PROBLEM

A Ge-rich SiGe marker layer of width w = 2 nm lies in silicon and is annealed at 800 °C. Its initial Ge atomic fraction is uniform, x₀ = 0.6. The silicon holds no Ge at the start and extends without limit on both sides. The interdiffusivity at the anneal temperature is an assumed model value, D = 10⁻¹⁷ cm²/s, the same at every composition, place and time. Times count from the moment the layer reaches the anneal temperature, and mixing before that moment is left out of the model.

(a) Find the peak Ge fraction after 60 s and after 3600 s, and compare each with the long-time form x₀w/√(4πDt).
(b) Find the time at which the peak has fallen to x₀/2.
(c) Find a time after which the long-time form is certain to exceed the peak by no more than a fraction δ = 0.01 of its own value.

SOLUTION, as comments on one line:

peak fraction = x₀ erf(w/(4√(Dt))) → x₀w/√(4πDt) at long time

1. Beside “D”: which equation does it enter?
Let y be the distance from the layer's centre and c(y,t) the Ge atomic fraction. Take the number N of lattice sites per volume as uniform, and measure fluxes in the frame with no net flow of atoms. There the Ge flux is −N D ∂c/∂y. Conservation of Ge then gives, after N cancels,

∂c/∂t = D ∂²c/∂y².

2. Beside “erf”: where does it come from?
Cut the initial layer into slices of thickness dy′ at positions y′. Each slice holds the amount x₀ dy′ (fraction times length) and spreads into

x₀ dy′ exp(−(y−y′)²/(4Dt)) / √(4πDt).

This function satisfies the diffusion equation, keeps the amount x₀ dy′ when integrated over y, and gathers at y′ as t → 0. The equation is linear, so the slices add:

c(y,t) = x₀/√(4πDt) · ∫ exp(−(y−y′)²/(4Dt)) dy′, from y′ = −w/2 to w/2.

3. Beside “peak”: why is it at the centre?
Differentiating the integral leaves its two end terms:

∂c/∂y = x₀/√(4πDt) · [exp(−(y+w/2)²/(4Dt)) − exp(−(y−w/2)²/(4Dt))].

For y > 0 the point y is farther from −w/2 than from +w/2, so the bracket is negative. For y < 0 it is positive. The fraction therefore rises up to y = 0 and falls beyond it.

4. Beside “4√(Dt)”: why 4 and not 2?
Set y = 0 and s = y′/(2√(Dt)). The limits ±w/2 become ±u, with

u = (w/2)/(2√(Dt)) = w/(4√(Dt)).

One factor 2 belongs to the half-width, the other to the Gaussian. With dy′ = 2√(Dt) ds,

c(0,t) = x₀ · (2/√π) ∫₀ᵘ exp(−s²) ds = x₀ erf(u).

5. Beside “→”: how long is long?
For s > 0, exp(−s²) lies between 1 − s² and 1. Integration from 0 to u gives

(2u/√π)(1 − u²/3) < erf(u) < 2u/√π.

The upper bound, times x₀, is x₀w/√(4πDt). The long-time form thus lies above the peak, by at most the fraction u²/3 = w²/(48Dt) of its own value. This fraction tends to zero as t grows. The form contains x₀ and w through their product alone: a layer twice as wide with half the Ge fraction has the same long-time form.

6. Numbers for (a).
In matching units, D = 0.00100 nm²/s.

After 60 s: Dt = 0.0600 nm² and √(Dt) = 0.245 nm. Hence u = 2 nm / (4 × 0.245 nm) = 2.04, and the peak is 0.6 × erf(2.04) = 0.598. The long-time form gives 1.38, an impossible fraction above 1. Here u exceeds 1, so the small-u condition is not met.

After 3600 s: Dt = 3.60 nm² and √(Dt) = 1.90 nm. Hence u = 0.264, and the peak is 0.174. The long-time form gives 0.178, which is 2.3 % above the peak.

7. Numbers for (b).
Half the initial fraction requires erf(u) = 1/2, so u = 0.4769. Solving u = w/(4√(Dt)) for time,

t = w²/(16Du²) = (2 nm)² / (16 × 0.00100 nm²/s × 0.2275) = 1100 s.

The value of x₀ has dropped out. Doubling the assumed D would halve this time.

8. Numbers for (c).
Comment 5 makes w²/(48Dt) ≤ δ sufficient, so

t = w²/(48δD) = (2 nm)² / (48 × 0.01 × 0.00100 nm²/s) = 8330 s.

At this and every later time the long-time form meets the stated tolerance.

How does the peak pass from its initial plateau to the long-time form? Both are plotted against time on logarithmic axes, for w = 2 nm, x₀ = 0.6 and D = 10⁻¹⁷ cm²/s. At first the peak stays near x₀ while the long-time form lies far above it; by the time the peak has halved the two curves are close, and at the time found for (c) they can hardly be told apart.

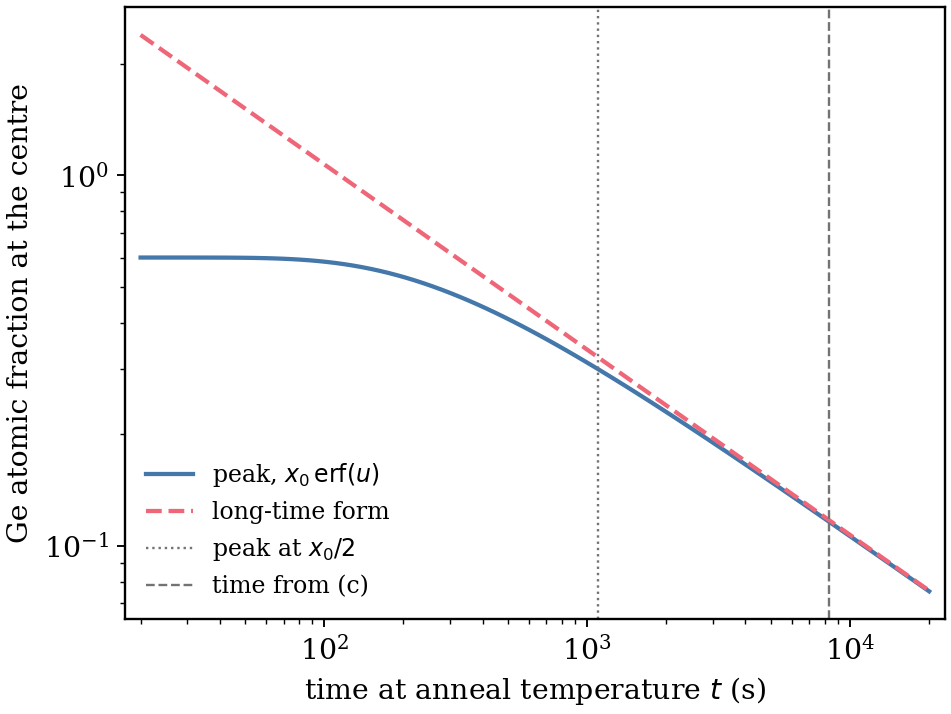

ANSWERS for the model layer
(a) Peak fraction 0.598 after 60 s and 0.174 after 3600 s; long-time form 1.38 and 0.178.
(b) 1100 s.
(c) 8330 s.